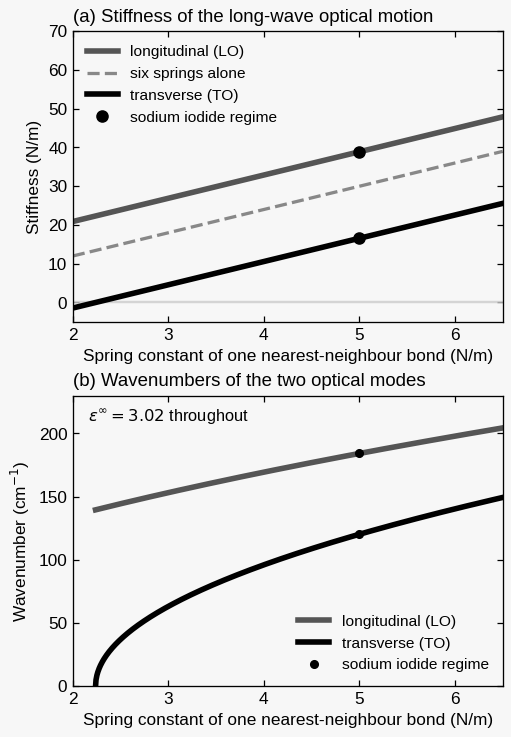

**Examiner:** These are long-wave optical modes of a model rock-salt crystal, with rough inputs chosen to resemble sodium iodide. Only the spring constant varies. In panel (b), the curves separate towards the left. What happens to the stiffness added by the longitudinal wave's macroscopic electric field?

**Student:** It grows as the springs weaken.

**Examiner:** Measure the vertical distance between the solid lines in panel (a), at 3 and at 6 N/m.

**Student:** It's the same. So the field adds a constant stiffness. The wavenumber goes as the square root of stiffness, and that root changes fastest near zero, where the transverse mode is heading.

**Examiner:** Now estimate something not drawn: the static permittivity $\varepsilon^0$ at 3 N/m. The electrons alone give $\varepsilon^\infty=3.02$.

**Student:** A static field also displaces the ions, more easily when the transverse stiffness $k_{TO}$ is small. The Lyddane–Sachs–Teller relation gives

$$\frac{\varepsilon^0}{\varepsilon^\infty}=\frac{\omega_{LO}^2}{\omega_{TO}^2}=\frac{k_{LO}}{k_{TO}},$$

since both modes have the same reduced mass. I read about 27 and 4.5 N/m, so $\varepsilon^0\approx3.02\times27/4.5\approx18$.

**Examiner:** And at the sodium iodide dots?

**Student:** The same ratio, taken from the two dots in panel (a), brings it down to about 7.

**Examiner:** Where would your estimate grow without limit?

**Student:** Where the black line in panel (a) reaches zero. As we approach that point from the right, an ever smaller field shifts the two sublattices by a given amount.

**Examiner:** Have the springs lost their strength there?

**Student:** No. Straight above the crossing, the dashed line is still well above zero. Its height is the stiffness that the local field of the surrounding dipoles takes away. The springs still resist, but that field cancels them exactly.